# Tall vertical gas gap: the conduction limit

## 1. Conventions and premises

- Gap width $W$, height $H$, aspect ratio $A=H/W$. All heats are per unit depth, with two-dimensional flow.
- $x$ runs across the gap from $-W/2$ (cold board) to $+W/2$ (hot board). $z$ points upward from mid-height. Velocity is $(u,v)$.
- The boards are isothermal at $T_0\mp\Delta T/2$. Top and bottom are insulated. Walls are no-slip.
- Boussinesq gas: constant $k$, $\rho c$, $\nu$ and $\alpha=k/(\rho c)$; density varies in the buoyancy term alone, with expansion coefficient $\beta$.
- The flow is steady. $Q$ is the heat that the gas carries from the hot board to the cold one; radiation is not included.

## 2. Dimensional analysis

With temperature measured in units of $\Delta T$, the problem contains $W$, $H$, $\alpha$, $\nu$ and $g\beta\Delta T$. These five quantities involve length and time, so three groups remain:

$$A=\frac HW,\qquad Ra_W=\frac{g\beta\,\Delta T\,W^3}{\nu\alpha},\qquad Pr=\frac{\nu}{\alpha}.$$

Pure conduction gives $Q_0=k\,\Delta T\,H/W$. Hence $Q=Q_0\,Nu(Ra_W,Pr,A)$.

## 3. Core flow and its enthalpy

**Premise C:** around mid-height the flow is parallel and independent of $z$. Then $u=0$, inertia vanishes, and

$$T-T_0=\Delta T\,\frac xW,\qquad \nu v''=-g\beta\,\Delta T\,\frac xW .$$

No slip and zero net vertical flow give

$$v=\frac{g\beta\,\Delta T}{6\nu W}\,x\left(\frac{W^2}{4}-x^2\right).$$

The gas rises on the hot side and sinks on the cold side. The peak speed lies at $x=W/(2\sqrt3)$:

$$v_m=\frac{g\beta\,\Delta T\,W^2}{72\sqrt3\,\nu}.$$

The upward enthalpy flow is

$$E=\rho c\int_{-W/2}^{W/2}v\,(T-T_0)\,dx=\frac{k\,\Delta T\,Ra_W}{720}.$$

Its ratio to the conducted heat is the control parameter:

$$\boxed{\;\varepsilon=\frac{E}{Q_0}=\frac{Ra_W}{720\,A}=\frac{g\beta\,\Delta T\,W^4}{720\,\nu\alpha H}\;}$$

$Pr$ drops out at fixed $Ra_W$.

Length form: a wall flux $k\Delta T/W$ supplies $E$ over a height $\ell=W\,Ra_W/720$, so $\varepsilon=\ell/H$.

## 4. What $\varepsilon$ says about the boards

**Half-board heats.** Let the hot board give $Q_l$ on its lower half and $Q_u$ on its upper half. Assume that the flow has the symmetry of the equations: $(x,z)\to(-x,-z)$ reverses $T-T_0$ and the velocity. The lower half of the cold board then receives $Q_u$. The energy balance of the lower half of the gap reads $Q_l-Q_u=E$, and $Q_l+Q_u=Q$. Therefore

$$\frac{Q_l}{Q_0/2}=Nu+\varepsilon,\qquad \frac{Q_u}{Q_0/2}=Nu-\varepsilon .$$

**Lower bounds on $Nu$.** Write $T=T_0+\Delta T\,x/W+\theta$, with $\theta=0$ on the boards. The heat crossing a vertical line is the same for every $x$. Averaging it over $x$ gives

$$Q=Q_0-\frac{\rho c}{W}\iint u\,(T-T_0)\,dx\,dz .$$

The linear part of $T$ contributes nothing, because $\int u\,dz=0$ on each vertical line of the closed gap. Multiplying the energy equation by $\theta$ and integrating gives

$$\frac{\Delta T}{W}\iint u\theta\,dx\,dz=-\alpha\iint|\nabla\theta|^2dx\,dz .$$

Hence

$$Q-Q_0=\frac{k}{\Delta T}\iint|\nabla\theta|^2dx\,dz\ \ge 0 .$$

So $Nu\ge1$. By the maximum principle, $T$ stays between the board temperatures, so no part of the hot board takes up heat. Then $Q_u\ge0$, which gives $Nu\ge\varepsilon$.

**Upper bound on $Nu$.** In the upper half the gas crosses from hot to cold. The signed crossing flow, integrated over $x$, follows from the core profile:

$$S=-\iint_{z>0}u\,dx\,dz=\int_{-W/2}^{W/2}x\,v\,dx=\frac{\alpha W\,Ra_W}{720}.$$

The lower half has the same amount in the opposite direction. Let reversed eddies carry a share $r$ of $S$ against the main direction. Then $\iint|u|\,dx\,dz=2(1+2r)S$ over the whole gap. With $|T-T_0|\le\Delta T/2$,

$$Q-Q_0\le\frac{\rho c}{W}\,\frac{\Delta T}{2}\,2(1+2r)S=(1+2r)E .$$

Together:

$$\boxed{\;\max(1,\varepsilon)\le Nu\le 1+(1+2r)\,\varepsilon\;}$$

**Reading.**

- Total heat: if $(1+2r)\varepsilon\ll1$, convection is a small correction.
- Lower half of the hot board: its relative excess over conduction is $Nu-1+\varepsilon\ge\varepsilon$. It is small *only if* $Ra_W\ll720\,H/W$.
- For $\varepsilon>1$, premise C already forces $Nu>1$ by a finite amount.

## 5. Regimes of $Ra_W$

**Small $Ra_W$, fixed $A$ and $Pr$.** Buoyancy acting on the linear temperature profile drives a flow $u=O(Ra_W)$. This flow makes $\theta=O(Ra_W)$. The integral of $u\theta$ is then of second order:

$$Nu-1=O(Ra_W^2).$$

If the gap is tall enough for premise C, the half-board correction is of first order:

$$\frac{Q_{l}}{Q_0/2}=1+\varepsilon+O(Ra_W^2),\qquad \frac{Q_{u}}{Q_0/2}=1-\varepsilon+O(Ra_W^2).$$

The first effect of convection is to move heat input from the top of the hot board to its bottom. The total changes one order later.

**Large $Ra_W$, fixed $A$.** Replace premise C by thin layers of thickness $\delta$ on the boards. For $Pr$ of order one or larger, take buoyancy against viscosity, and vertical advection against cross diffusion:

$$\frac{\nu v}{\delta^2}\sim g\beta\,\Delta T,\qquad \frac vH\sim\frac{\alpha}{\delta^2}.$$

Eliminating $v$ gives

$$\frac{\delta}{W}\sim\left(\frac{A}{Ra_W}\right)^{1/4},\qquad Nu\sim\left(\frac{Ra_W}{A}\right)^{1/4}.$$

Scaling leaves the prefactor open. Under premise C the first-order half-board correction at small $Ra_W$ depends on $Ra_W/A$, as does the layer law. At $\varepsilon=1$ the layer scale is $\delta/W\sim720^{-1/4}=$ 0.193.

## 6. Regimes of $A$

**Large $A$, fixed $Ra_W$ and $Pr$.** If premise C holds and $r$ stays bounded,

$$0\le Nu-1\le(1+2r)\frac{Ra_W}{720\,A}\to0 .$$

The excess heat $Q-Q_0$ stays below $(1+2r)E$, which does not grow with $H$, while $Q_0$ grows as $H$.

**Small $A$.** Now the core is a long horizontal layer, with $T=T_0+Gx+\theta(z)$ and $G=\Delta T/W$ at leading order in $A$. Eliminating pressure from the momentum equations gives $\nu u'''=g\beta G$. With no slip and zero net flow,

$$u=\frac{g\beta G}{\nu}\left(\frac{z^3}{6}-\frac{zH^2}{24}\right).$$

The energy equation $\alpha\theta''=uG$ with insulated faces gives

$$\theta'=\frac{g\beta G^2}{24\,\nu\alpha}\left(z^2-\frac{H^2}{4}\right)^2 .$$

The added heat is $-\rho c\int u\theta\,dz=(k/G)\int\theta'^2dz$. Dividing by $kGH$:

$$Nu-1\simeq\frac{K^2}{9!},\qquad K=\frac{g\beta G H^4}{\nu\alpha}=Ra_W A^4 .$$

So at fixed $Ra_W$ convection fades at both ends: as $A^8$ for a flat gap, and at least as fast as $1/A$ for a tall one.

**Meeting point.** The flat-gap law $K^2/9!$, extrapolated in $A$, equals $\varepsilon$ at

$$A_\times=\left(\frac{9!}{720\,Ra_W}\right)^{1/9}.$$

Here the flat-gap law meets the scale $\varepsilon$ of the tall-gap upper bound on $Nu-1$.

## 7. Regimes of $Pr$

- **Parallel core:** inertia is zero, so $E$ and $\varepsilon$ do not contain $Pr$ at fixed $Ra_W$.
- **Turns at top and bottom:** for eddies of size $W$, inertia over viscosity scales as

$$Re=\frac{v_mW}{\nu}=\frac{Ra_W}{72\sqrt3\,Pr}.$$

  Large $Pr$ removes inertia from the turns; small $Pr$ brings it in. The bounds of section 4 never used the momentum equation in the turns, so they hold in both cases under premise C.
- **Thin layers, small $Pr$:** inertia replaces viscosity, $v^2/H\sim g\beta\,\Delta T$. With $\delta^2\sim\alpha H/v$ this gives $Nu\sim(Ra_W Pr/A)^{1/4}$. The two layer laws meet at $Pr\sim1$.

## 8. Crossovers in design variables

Setting $\varepsilon=1$ gives the crossover width

$$W_\times=\left(\frac{720\,\nu\alpha H}{g\beta\,\Delta T}\right)^{1/4},\qquad \varepsilon=\left(\frac{W}{W_\times}\right)^4 .$$

| change, others fixed | effect on $\varepsilon$ |
|---|---|
| $W$ doubled | × 16 |
| $\Delta T$ doubled | × 2 |
| $H$ doubled | × 1/2 |
| gas pressure doubled | × 4 |

The last row takes an ideal gas at fixed temperature, with $k$, $c$ and dynamic viscosity independent of pressure. Then $\nu$ and $\alpha$ both fall as the inverse pressure.

**Lowest guaranteed heat.** For fixed $r$, the ceiling on $Q$ is

$$Q_{\max}=k\,\Delta T\,H\left[\frac1W+(1+2r)\frac{W^3}{W_\times^4}\right].$$

Its derivative vanishes at $(1+2r)\varepsilon=1/3$, where $Q_{\max}=\tfrac43Q_0$. A wider gap lowers conduction but raises the ceiling again.

## 9. Numbers: two boards in a sealed box

Given: $W=$ 10 mm, $\Delta T=$ 20 K, $g=$ 9.81 m/s².

Assumed model: $H=$ 150 mm, $T_0=$ 320 K, an ideal gas with $\beta=1/T_0$, $\nu=$ 18 mm²/s, $\alpha=$ 25 mm²/s, $k=$ 0.028 W/(m K), and reversed share $r=$ 0.02. The numbers below belong to this model and take premise C as given.

| quantity | value |
|---|---|
| $A$ | 15 |
| $\beta\,\Delta T$ | 0.0625 |
| $Pr$ | 0.720 |
| $Ra_W$ | 1360 |
| $720\,H/W$ | 10800 |
| $\varepsilon$ | 0.126 |
| $v_m$ | 27.3 mm/s |
| $Re$ in the turns | 15.2 |
| $\ell$ | 18.9 mm |
| $Q_0$ | 8.40 W/m |
| $E=Q_l-Q_u$ | 1.06 W/m |
| ceiling on $Nu$ | 1.131 |
| $W_\times$ | 16.8 mm |
| width of lowest ceiling | 12.6 mm |
| $A_\times$ | 0.895 |

**Total heat:** between 8.40 and 9.50 W/m.

**Lower half of the hot board:** at least 4.73 W/m, against 4.20 W/m by conduction alone.

**Tolerance test.** Require the lower half of the hot board to exceed conduction by no more than a fraction $t=$ 0.1. Its excess lies between $\varepsilon$ and $2(1+r)\varepsilon$. Thus:

- necessary: $\varepsilon\le t$, or $W\le$ 9.44 mm;
- sufficient: $\varepsilon\le t/[2(1+r)]$, or $W\le$ 7.90 mm.

The given gap fails the necessary condition.

**Width sweep** at the same $H$, $\Delta T$ and $r$:

| $W$ (mm) | $Ra_W$ | $\varepsilon$ | ceiling on $Nu$ |
|---|---|---|---|
| 5 | 170 | 0.00788 | 1.008 |
| 10 | 1360 | 0.126 | 1.131 |
| 15 | 4600 | 0.639 | 1.664 |

From the first row to the last, $Ra_W$ grows by 27 and $\varepsilon$ by 81: the extra factor 3 is the loss of slenderness.

Setting the derivative of $Q_{\max}$ with respect to $W$ to zero, as in section 8, picks out the minimum of the upper curve, which is plotted with the lower bound $Q_0\max(1,\varepsilon)$ against $W$ under premise C, for $H=$ 150 mm, $\Delta T=$ 20 K, $r=$ 0.02 and the gas properties above. The ceiling falls with conduction up to $W=$ 12.6 mm and rises beyond it. The lower bound follows $Q_0$ down to its kink at $W_\times=$ 16.8 mm, where $\varepsilon=1$, and then rises too.

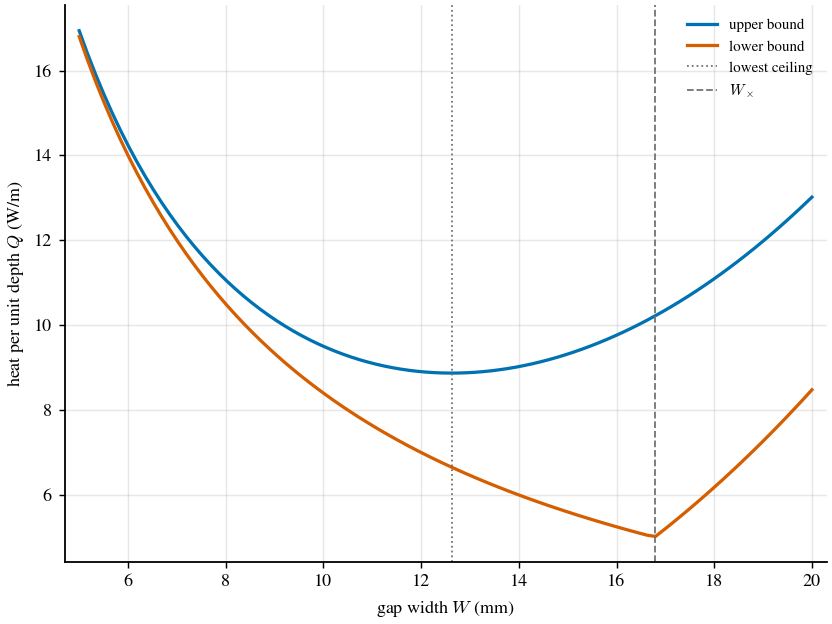

